Averaging of random guide placement errors by a block copolymer

A. Result

A block copolymer film lies on a periodic row of guiding stripes, one stripe per copolymer period. Each stripe pulls on the domain above it, and neighbouring domains resist changes of their spacing. If the placement errors of the stripes are uncorrelated and have variance σ², the domain positions have the variance

Var(u) = σ² (1 + 2r)/(1 + 4r)^(3/2), r = k/g,

where g is the pinning stiffness of a stripe and k the stiffness of the copolymer between neighbouring domains. The derivation also gives the errors of the domain spacing and the distance between a domain and its own stripe.

B. Premises and conventions

1. The stripes are straight, parallel and infinite in number. They are labelled by the integer n. The ideal position of stripe n is nP, with P the pitch, and its real position is nP + e_n. The error e_n is a shift of the whole stripe across its length.

2. Each stripe attracts one of the two blocks. Domain n is the domain of that block above stripe n, and its centre is at nP + u_n. Both e_n and u_n are thus measured from the ideal grid.

3. The errors have mean zero, E[e_n] = 0, and a common variance, E[e_n²] = σ². Errors of different stripes are uncorrelated, E[e_n e_m] = 0 for n ≠ m. E denotes the mean over the random errors. No Gaussian distribution is required.

4. Pinning and copolymer elasticity are harmonic, with g > 0 and k > 0. The energy per unit length of stripe is

E_el = Σ_n [ (g/2)(u_n − e_n)² + (k/2)(P − L + u_{n+1} − u_n)² ], (1)

where L is the natural period of the copolymer. Both stiffnesses are energies per unit length of stripe and per squared displacement, so r = k/g is a pure number.

5. The position u_n is the one at which the forces balance. Thermal motion about this position is not counted in u_n.

6. The mean square E[u_n²] stays below a common bound for all n. This is the boundary condition of the infinite row.

C. Balance of forces

The displacement u_n occurs in one pinning term and in two elastic terms of (1). Setting the derivative with respect to u_n to zero gives

g(u_n − e_n) + k(P − L + u_n − u_{n−1}) − k(P − L + u_{n+1} − u_n) = 0.

The mismatch P − L cancels, because it pulls equally on both sides of the domain. Division by g leaves

(1 + 2r) u_n − r(u_{n−1} + u_{n+1}) = e_n. (2)

The balance is a stable one. Let finitely many domains be displaced further by amounts v_n. The terms linear in v_n vanish by (2), and the energy changes by

Σ_n [ (g/2) v_n² + (k/2)(v_{n+1} − v_n)² ],

which is positive unless every v_n is zero.

D. Response to one misplaced stripe

Equation (2) is linear, so it suffices to find the response to a unit error of stripe 0 and to superpose such responses. Let G_j be the displacement of domain j in this case:

(1 + 2r) G_j − r(G_{j−1} + G_{j+1}) = δ_j, (3)

with δ_0 = 1 and δ_j = 0 otherwise.

Away from j = 0 the right side is zero. The trial form λ^j turns (3) into

rλ² − (1 + 2r)λ + r = 0. (4)

The discriminant is (1 + 2r)² − 4r² = 1 + 4r. With the abbreviation

s = √(1 + 4r),

the smaller root is

λ = (1 + 2r − s)/(2r). (5)

The two roots of (4) have the product 1 and the positive sum (1 + 2r)/r. Both are therefore positive, and since s > 0 they differ. Hence 0 < λ < 1, and the other root is 1/λ. Their sum and difference are

1/λ + λ = (1 + 2r)/r, 1/λ − λ = s/r. (6)

A response that stays bounded on both sides and is symmetric about stripe 0 has the form G_j = Aλ^|j|. At j = 0 equation (3) requires

A(1 + 2r − 2rλ) = 1.

By (5) the bracket equals s, so A = 1/s and

G_j = λ^|j| / s. (7)

All weights G_j are positive. Summing (3) over all j gives (1 + 2r) ΣG_j − 2r ΣG_j = 1, and therefore

Σ_j G_j = 1. (8)

E. Response to all stripes

Superposition gives

u_n = Σ_m G_{n−m} e_m. (9)

The sum converges absolutely with probability one: E|e_m| ≤ σ by the Cauchy–Schwarz inequality, so the mean of Σ_m G_{n−m}|e_m| is at most σ by (8). Inserting (9) into (2) and using (3) for each m confirms that it solves the balance of forces.

It is also the one solution allowed by premise 6. First, (9) has a bounded mean square, because E|e_m e_l| ≤ σ² and hence E[u_n²] ≤ σ²(ΣG_j)² = σ². Next, let w_n be the difference between (9) and another solution with bounded mean square. It satisfies (2) with zero on the right side, so

w_n = aλ^n + bλ^(−n),

where a and b may depend on the random errors. For n = −N this gives λ^N w_{−N} = a + bλ^(2N), which tends to a as N grows. The mean square of the left side tends to zero, because E[w_{−N}²] is bounded and λ^(2N) tends to zero. By Fatou's lemma E[a²] = 0, so a = 0 with probability one. The same argument for n = +N gives b = 0.

By (8) and (9), each domain position is a weighted mean of the stripe errors. Its own stripe has the weight 1/s, and the weight falls by the factor λ with each further stripe.

F. Variance of the domain positions

The mean of (9) is zero. Its square is a double sum, and the bound in section E allows the mean to be taken term by term. Uncorrelated errors leave the terms with equal indices:

Var(u) = σ² S_0, S_0 = Σ_j G_j². (10)

With (7), S_0 contains a geometric series on each side of j = 0:

S_0 = (1/s²)[1 + 2(λ² + λ⁴ + …)]
= (1/s²)[1 + 2λ²/(1 − λ²)]
= (1/s²)(1 + λ²)/(1 − λ²).

Dividing numerator and denominator of the last fraction by λ and using (6) gives

(1 + λ²)/(1 − λ²) = (1/λ + λ)/(1/λ − λ) = (1 + 2r)/s.

Hence

Var(u)/σ² = S_0 = (1 + 2r)/s³ = (1 + 2r)/(1 + 4r)^(3/2). (11)

This is the stated result.

G. Limits and trend

For r → 0 the factor (11) tends to 1, and each domain follows its own stripe. Its slope is

dS_0/dr = 2/s³ − 6(1 + 2r)/s⁵ = −4(1 + r)/s⁵. (12)

The slope is negative for every r ≥ 0, so a stiffer copolymer or a weaker pinning lowers the variance throughout. At r = 0 the slope is −4, which gives S_0 ≈ 1 − 4r to first order in r.

For large r, factors of r are taken out of the numerator and the denominator:

S_0 = [1/(4√r)] [1 + 1/(2r)] / [1 + 1/(4r)]^(3/2).

Both brackets containing 1/r tend to 1, so

S_0 → 1/(4√r) for r → ∞. (13)

The standard deviation then follows σ/(2 r^(1/4)). In this limiting form, halving the standard deviation requires a sixteenfold r.

The step from the full variance factor (11) to its limiting form (13) is illustrated by plotting both against r, the only parameter on which they depend. Towards small r the full factor levels off at 1, while the limiting form keeps rising beyond it. Towards large r the two curves merge.

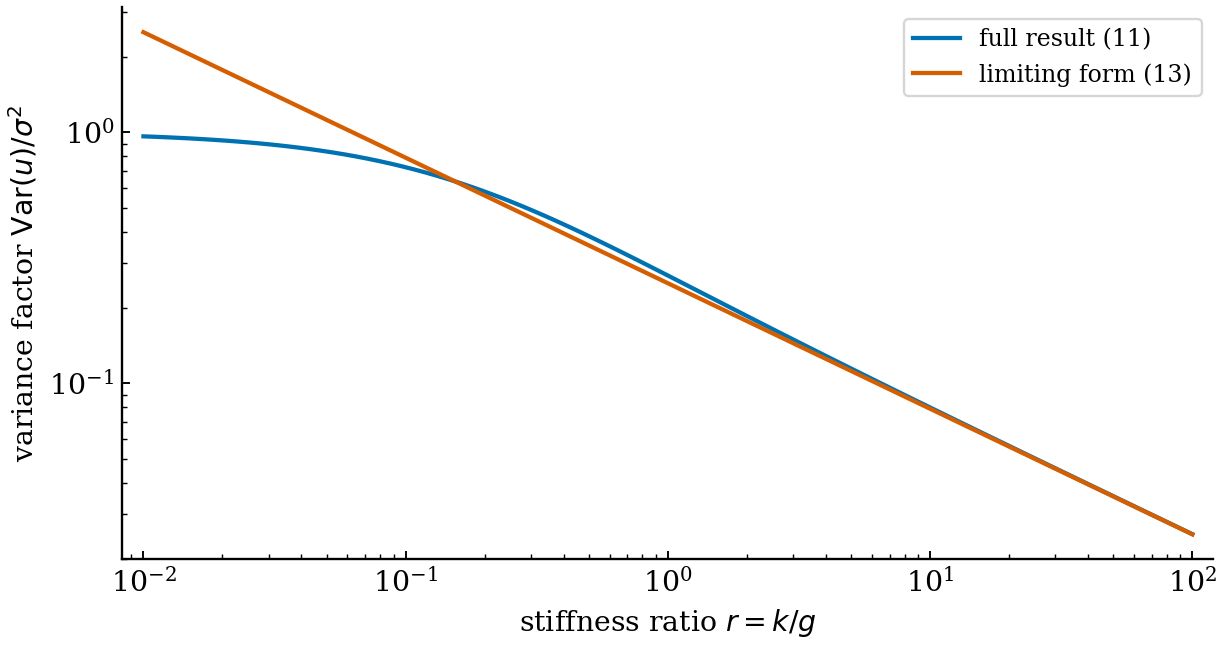

An equal-weight mean of N uncorrelated errors has the variance σ²/N. The copolymer thus averages as strongly as an equal-weight mean over

N_eff = 1/S_0 = (1 + 4r)^(3/2)/(1 + 2r) (14)

stripes. For large r this number grows as 4√r.

H. Errors of the spacing between neighbouring domains

The spacing of domains n and n + 1 deviates from P by u_{n+1} − u_n. Its variance needs the covariance of neighbours, which by (9) is σ² S_1 with S_1 = Σ_j G_j G_{j+1}. Multiplying (3) by G_j and summing over j gives

(1 + 2r) S_0 − 2r S_1 = G_0 = 1/s.

With (11),

S_1 = [(1 + 2r)² − s²]/(2r s³) = 4r²/(2r s³) = 2r/s³. (15)

The correlation coefficient of neighbouring domains is therefore

S_1/S_0 = 2r/(1 + 2r), (16)

although the stripe errors are uncorrelated. The variance of the spacing is

Var(u_{n+1} − u_n) = 2σ²(S_0 − S_1) = 2σ²/(1 + 4r)^(3/2). (17)

The spacing of the stripes themselves has the variance 2σ². The copolymer reduces the spacing variance by the factor 1/(1 + 4r)^(3/2), which is smaller than the position factor (11) by a further factor 1/(1 + 2r). The shared part of the neighbours' displacements cancels in the difference.

I. Distance of a domain from its own stripe

By (9) the covariance of u_n and e_n is σ² G_0 = σ²/s. Thus

Var(u_n − e_n) = σ²(S_0 − 2/s + 1)
= σ²[1 − (1 + 6r)/(1 + 4r)^(3/2)]. (18)

The derivative of the square bracket with respect to r is 12r/s⁵. The bracket therefore rises with r, from 0 at r = 0 towards 1 for r → ∞. In the latter limit the domains lie on the ideal grid, and the distance to the stripe is the full stripe error.

J. Dependence on the pattern of the errors

The factor (11) rests on uncorrelated errors. For a regular pattern e_n = ε cos(qn), the identity cos(q(n − 1)) + cos(q(n + 1)) = 2 cos q cos(qn) shows that (2) is solved by u_n = H(q) e_n with

H(q) = 1/[1 + 2r(1 − cos q)]. (19)

This solution is bounded, so the uniqueness argument of section E applies to it.

A shift common to all stripes has q = 0 and H = 1. It passes to the domains in full, and the copolymer does not correct an overlay offset of the whole row. An error that alternates in sign from stripe to stripe has q = π and is reduced in amplitude by the factor 1/(1 + 4r). This is the smallest value of H, because 1 − cos q is largest at q = π.

If the random errors have a common nonzero mean, linearity lets the mean and the fluctuations be treated separately. The mean passes unchanged, and (11) applies to the variance about it.

K. Numerical illustration

Consider a model of a polystyrene-block-poly(methyl methacrylate) (PS-b-PMMA) film with a period of 28 nm on chemical stripes of the same pitch, one stripe per period. The stiffness ratio is assumed to be r = 1.0, and the standard deviation of the stripe placement is assumed to be σ = 1.5 nm. The results below are those of this model.

Weights. From (5), λ = 0.382. By (7) a domain takes the weight 0.447 from its own stripe, 0.171 from each nearest neighbour and 0.0652 from each second neighbour.

Position. Equation (11) gives

Var(u)/σ² = 0.268.

The standard deviation of the domain positions is σ√S_0 = 0.777 nm, or 2.78 % of the period. The stripes themselves have 5.36 %. By (14) the averaging equals that of an equal-weight mean over 3.73 stripes. The limiting form (13), evaluated at the same r, would give the variance factor 0.250.

Spacing. By (17) the standard deviation of the domain spacing is 0.634 nm, against 2.12 nm for the stripes. Neighbouring domains have the correlation coefficient 0.667 by (16).

Distance to the own stripe. By (18) its standard deviation is 0.917 nm.

Sensitivity to the assumed ratio. With r = 0.5 the variance factor is 0.385, and with r = 2.0 it is 0.185. The corresponding standard deviations of the domain positions are 0.931 nm and 0.645 nm. By (12), every ratio between these two values gives a standard deviation between these two results.